# Cheung functions for a Au/ZnO nanowire contact

**Student:** I have forward current–voltage readings for a gold contact on the end of a ZnO nanowire. If I plot $\ln I$ against $V$, the slope gives the ideality factor and the intercept gives the barrier. Why would I need two more functions?

**Lecturer:** Because $V$ is the voltage you apply, and the junction receives only what the wire leaves over. Let us fix the premises and see what that does to your slope.

1. The ZnO is n-type. $V>0$ means gold positive, which is forward bias, and then $I>0$. The temperature $T$ is uniform and the same for all readings. The elementary charge $q$ is positive, and barriers are quoted as voltages, so the barrier energy is $q\phi$.
2. The wire and its back contact act as one constant resistance $R$ in series with the junction. The junction voltage is therefore
$$V_d = V - IR .$$
3. The junction current follows the thermionic emission law for Maxwell–Boltzmann electrons in a parabolic, isotropic band of mass $m^*$:
$$I = A A^* T^2\, e^{-q\phi(V_d)/kT}\left(e^{qV_d/kT}-1\right),\qquad A^*=\frac{4\pi q m^* k^2}{h^3}.$$
Here $A$ is the contact area and $\phi(V_d)$ is the barrier seen from the gold. The semiconductor stays depleted at the interface for all readings.
4. The barrier depends linearly on the junction voltage, with a constant $n\ge 1$:
$$\phi(V_d)=\phi_b+\left(1-\frac1n\right)V_d .$$

**Student:** I know $n$ as a number inserted into the exponent. Where is it here?

**Lecturer:** It comes out of premise 4. Put the barrier into the emission law. The first exponential becomes
$$e^{-q\phi_b/kT}\;e^{-qV_d/kT}\;e^{qV_d/nkT}.$$
The middle factor multiplies the bracket and turns $e^{qV_d/kT}-1$ into $1-e^{-qV_d/kT}$. Hence
$$I = I_s\, e^{qV_d/nkT}\left(1-e^{-qV_d/kT}\right),\qquad I_s=AA^*T^2e^{-q\phi_b/kT}.$$
This also tells you which barrier $\phi_b$ is: the one at $V_d=0$.

**Student:** That equation has $I$ on the left and, through $V_d=V-IR$, again on the right. I can't solve it for $I$ with elementary functions.

**Lecturer:** Then solve it for $V$. Restrict the data to
$$V-IR>\frac{3kT}{q}.$$
There $e^{-qV_d/kT}<e^{-3}$, so the bracket differs from one by less than 5.0 %. Replace it by one:
$$I = AA^*T^2\,e^{-q\phi_b/kT}\,e^{q(V-IR)/nkT}.$$
Divide by $AA^*T^2$, which is a current, so that the logarithm has a pure number as its argument:
$$\ln\frac{I}{AA^*T^2}=-\frac{q\phi_b}{kT}+\frac{q(V-IR)}{nkT}.$$
Multiply by $nkT/q$ and rearrange:
$$V = IR+n\phi_b+\frac{nkT}{q}\ln\frac{I}{AA^*T^2}.$$
The voltage is now an explicit function of the current.

**Student:** It has three unknowns, $R$, $n$ and $\phi_b$, and it is still curved.

**Lecturer:** Differentiate, and one unknown drops out. With $R$, $n$, $\phi_b$, $A$, $A^*$ and $T$ constant,
$$\frac{dV}{dI}=R+\frac{nkT}{qI}.$$
Since $d(\ln I)=dI/I$, the derivative with respect to $\ln I$ is $I$ times this:
$$\boxed{\frac{dV}{d(\ln I)}=IR+\frac{nkT}{q}}$$
Plotted against $I$, this first Cheung function is a straight line with slope $R$ and intercept $nkT/q$.

**Student:** And my semilogarithmic plot?

**Lecturer:** Its local slope is the reciprocal of this function. If you read an ideality factor from it, you obtain
$$n_{\text{app}}=\frac{q}{kT}\frac{dV}{d(\ln I)}=n+\frac{qIR}{kT}.$$
This grows with current. The resistive term equals the junction term at
$$I_\times=\frac{nkT}{qR},$$
so a larger $R$ moves the crossover to a smaller current.

**Student:** The barrier has disappeared, though. It was in the constant that you differentiated away.

**Lecturer:** The second function recovers it. Once $n$ is known, take the logarithmic term to the other side of the equation for $V$:
$$\boxed{H(I)\equiv V-\frac{nkT}{q}\ln\frac{I}{AA^*T^2}=n\phi_b+IR}$$
This is again linear in $I$ with slope $R$. Its intercept is $n\phi_b$, and dividing by $n$ gives the barrier.

**Student:** Good, so I get $R$ twice, from two independent plots.

**Lecturer:** Twice, but not independently. Suppose the first plot is a straight line with slope $R$ and intercept $b$. Then $dV/dI=R+b/I$, and integration between two currents gives
$$V_2-V_1=R(I_2-I_1)+b\ln\frac{I_2}{I_1}.$$
Subtract the logarithmic term, and what remains is linear with slope $R$. The second line follows from the first, whatever the value of $\phi_b$. The new information in $H$ is its intercept.

**Student:** Then the agreement of the slopes tests nothing?

**Lecturer:** It tests the value of $n$ that you put into $H$. Insert a wrong value $n'$ and call the result $H'$. Then
$$H'=n\phi_b+IR+(n-n')\frac{kT}{q}\ln\frac{I}{AA^*T^2},\qquad \frac{dH'}{dI}=R+(n-n')\frac{kT}{qI}.$$
The slope equals $R$ if $n'=n$. Otherwise the plot is curved, most strongly at small current.

**Student:** At least two straight lines prove that the current is thermionic.

**Lecturer:** They do not. Take any law $I=I_0e^{V_d/E}$ with a constant voltage $E$. The same steps give $dV/d(\ln I)=IR+E$, which is just as straight. Thermionic emission enters when you read $E$ as $nkT/q$ and the prefactor as $AA^*T^2e^{-q\phi_b/kT}$. The barrier therefore rests on premises 3 and 4.

**Student:** I also distrust the limit of $3kT/q$. You replaced a bracket by one and then differentiated. A small error can have a large derivative.

**Lecturer:** A fair objection, so let us keep the bracket. Write $u=qV_d/kT$. The full law gives
$$\ln I=\ln I_s+\frac un+\ln\left(1-e^{-u}\right),\qquad \frac{d(\ln I)}{du}=\frac1n+\frac{1}{e^u-1}.$$
Since $V=IR+(kT/q)u$,
$$\frac{dV}{d(\ln I)}=IR+\frac{nkT}{q}\,\frac{1}{1+n/(e^u-1)}.$$
The junction term is too small by the fraction $n/(n+e^u-1)$, which decreases as $u$ grows. The second function becomes
$$H=n\phi_b+IR-\frac{nkT}{q}\ln\left(1-e^{-u}\right),$$
so it is too large by a positive amount that also decreases with $u$. Both corrections vanish for $u\to\infty$.

**Student:** My instrument gives separate readings, not a derivative. Do I have to take them very close together?

**Lecturer:** No. Subtract the equation for $V$ at two readings $a$ and $b$, and divide by $\ln(I_b/I_a)$:
$$\frac{V_b-V_a}{\ln(I_b/I_a)}=R\,\bar I_{ab}+\frac{nkT}{q},\qquad \bar I_{ab}=\frac{I_b-I_a}{\ln(I_b/I_a)}.$$
No small-step approximation was made. The difference quotient lies on the Cheung line if you plot it at the logarithmic mean current $\bar I_{ab}$.

**Student:** I would have used the midpoint $(I_a+I_b)/2$.

**Lecturer:** With a fixed ratio $r=I_b/I_a$ for all neighbouring readings, the midpoint is larger than $\bar I_{ab}$ by the constant factor
$$g=\frac{(r+1)\ln r}{2(r-1)}.$$
All abscissas are stretched by $g$. The intercept, and so $n$, is unchanged, but the slope comes out as $R/g$.

**Student:** One more worry. For a nanowire I don't know the contact area well.

**Lecturer:** The first function does not contain $A$, so $n$ and $R$ are unaffected. If you use $A'$ in place of $A$, then $H$ shifts by $(nkT/q)\ln(A'/A)$. After division by $n$,
$$\phi_b'-\phi_b=\frac{kT}{q}\ln\frac{A'}{A}.$$
A wrong $A^*$ acts in the same way, because the two appear as a product.

## The nanowire readings

**Student:** Then let us do mine.

**Lecturer:** We treat them as made-up readings of a model contact at 300 K. The gold covers the end face of a round wire with an assumed diameter of 100 nm, so $A=\pi d^2/4$. For $m^*$ we take the compiled low-temperature electron mass of ZnO, 0.24 $m_e$ (Karazhanov 2005), and use it unchanged at our temperature. This gives

- $kT/q$ = 25.9 mV,
- $A^*$ = 28.8 A cm⁻² K⁻²,
- $AA^*T^2$ = 204 µA.

The readings are:

| Reading | $I$ (nA) | $V$ (V) |
|---|---|---|
| 1 | 5 | 0.401 |
| 2 | 15 | 0.526 |
| 3 | 45 | 0.812 |
| 4 | 135 | 1.577 |

Neighbouring pairs give three points of the first function:

| Pair | $\bar I_{ab}$ (nA) | $\Delta V/\Delta\ln I$ (mV) |
|---|---|---|
| 1, 2 | 9.10 | 114 |
| 2, 3 | 27.3 | 260 |
| 3, 4 | 81.9 | 696 |

**Student:** Three points and two unknowns. Which line do I draw?

**Lecturer:** The unweighted least-squares line. For points $(x_i,y_i)$ with means $\bar x$ and $\bar y$,
$$\text{slope}=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2},\qquad \text{intercept}=\bar y-\text{slope}\cdot\bar x .$$
The slope is $R$ = 8.00 MΩ. The intercept is 41.4 mV, and dividing it by $kT/q$ gives $n$ = 1.60.

**Student:** So the wire and its back contact together really do have megaohms. Was my semilogarithmic plot usable at the lowest current, at least?

**Lecturer:** The crossover current $I_\times$ is 5.18 nA. Your first reading lies below it and the other three lie above it. Even at the first reading the apparent ideality factor is 3.15, well away from the fitted $n$.

**Student:** And if I had used midpoints?

**Lecturer:** Your currents have the constant ratio $r=3$, so $g$ = 1.10. You would have reported 7.28 MΩ with the same $n$.

Current $I$ runs along the horizontal axis of this plot of the first Cheung function at 300 K, where your three difference quotients stand once at the logarithmic mean currents and once at the midpoints. Both fitted lines start from the same intercept $nkT/q$ = 41.4 mV, but the midpoint line rises less steeply.

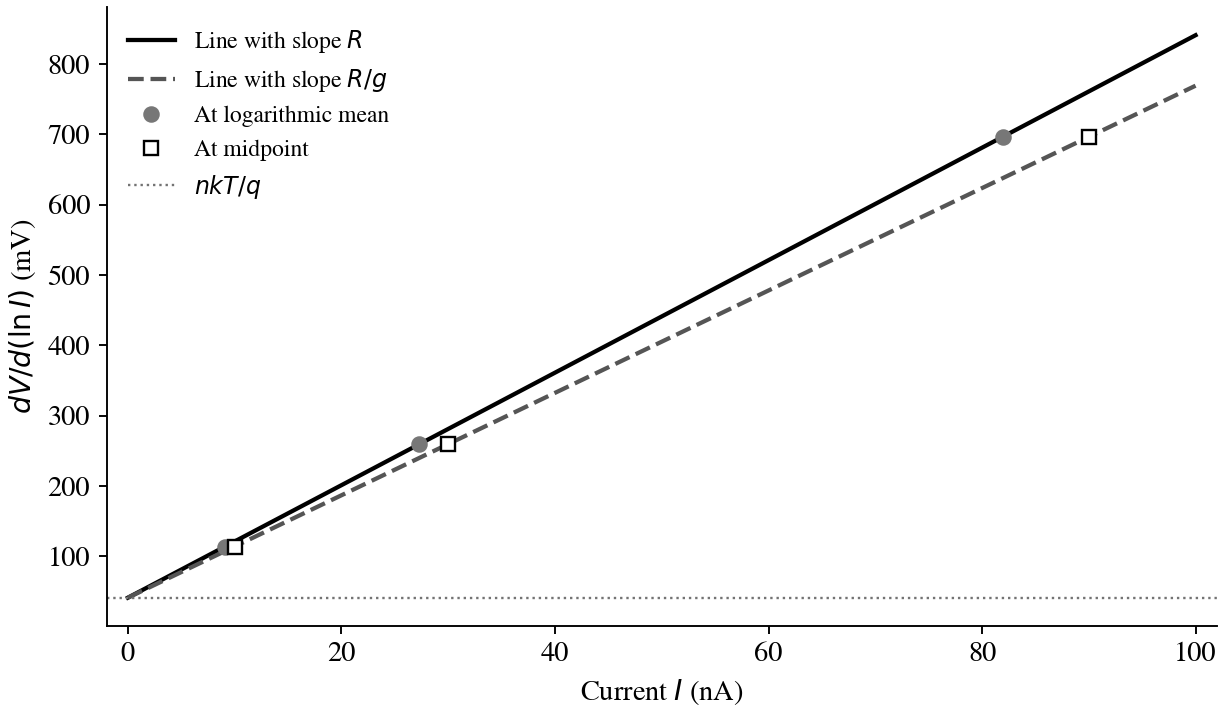

Now put the fitted $n$ into $H$:

| Reading | $I$ (nA) | $H$ (V) |
|---|---|---|
| 1 | 5 | 0.841 |
| 2 | 15 | 0.920 |
| 3 | 45 | 1.161 |
| 4 | 135 | 1.880 |

The least-squares line through these four points has the slope 8.00 MΩ and the intercept $n\phi_b$ = 0.801 V. Hence
$$\phi_b=\frac{n\phi_b}{n}$$
is 0.500 V.

**Student:** The two resistances agree. What if I had been lazy and set $n'=1$ in $H$?

**Lecturer:** Then the local slope at the first reading would have been 11.1 MΩ, by the formula for $dH'/dI$. It would have fallen towards $R$ as the current rose, and that curvature would have given the wrong $n'$ away.

**Student:** You still owe me the condition on $V-IR$. We needed $R$ before we could check it.

**Lecturer:** We check it now. In the fitted model $V_d=n\phi_b+(nkT/q)\ln[I/(AA^*T^2)]$ rises with current, so the first reading is the critical one. There $V-IR$ is 0.361 V, while $3kT/q$ is 0.0776 V. The condition holds for all four readings. Had a reading been taken right at the limit, its junction term in the first function would have been too small by 7.7 %.

**Student:** And depletion, which you put into premise 3? Forward bias flattens the bands.

**Lecturer:** Seen from the Fermi level of the neutral wire, the barrier top is lower by $V_d$ than seen from the gold. Its height is
$$\phi(V_d)-V_d=\phi_b-\frac{V_d}{n}=\frac{kT}{q}\ln\frac{AA^*T^2}{I},$$
where the last step uses the equation for $V$. This is smallest at the largest current, where it is 0.189 V. Let the conduction band edge of the neutral wire lie an assumed 0.1 V above its Fermi level. The remaining band bending is then 0.0892 V. It is positive, so the interface is still depleted.

**Student:** Then there is still the diameter.

**Lecturer:** Suppose the true diameter is half the assumed one. We would have used an area four times too large, and our barrier would be too high by $(kT/q)\ln 4$, which is 35.8 mV. The values of $n$ and $R$ would stand.

As a final check, insert the first-plot $R$ and $n$ and the barrier $\phi_b$ into
$$V = IR+n\phi_b+\frac{nkT}{q}\ln\frac{I}{AA^*T^2}.$$
All four voltages are reproduced to within 1 mV. For this model contact the result is $R$ = 8.00 MΩ, $n$ = 1.60 and $\phi_b$ = 0.500 V.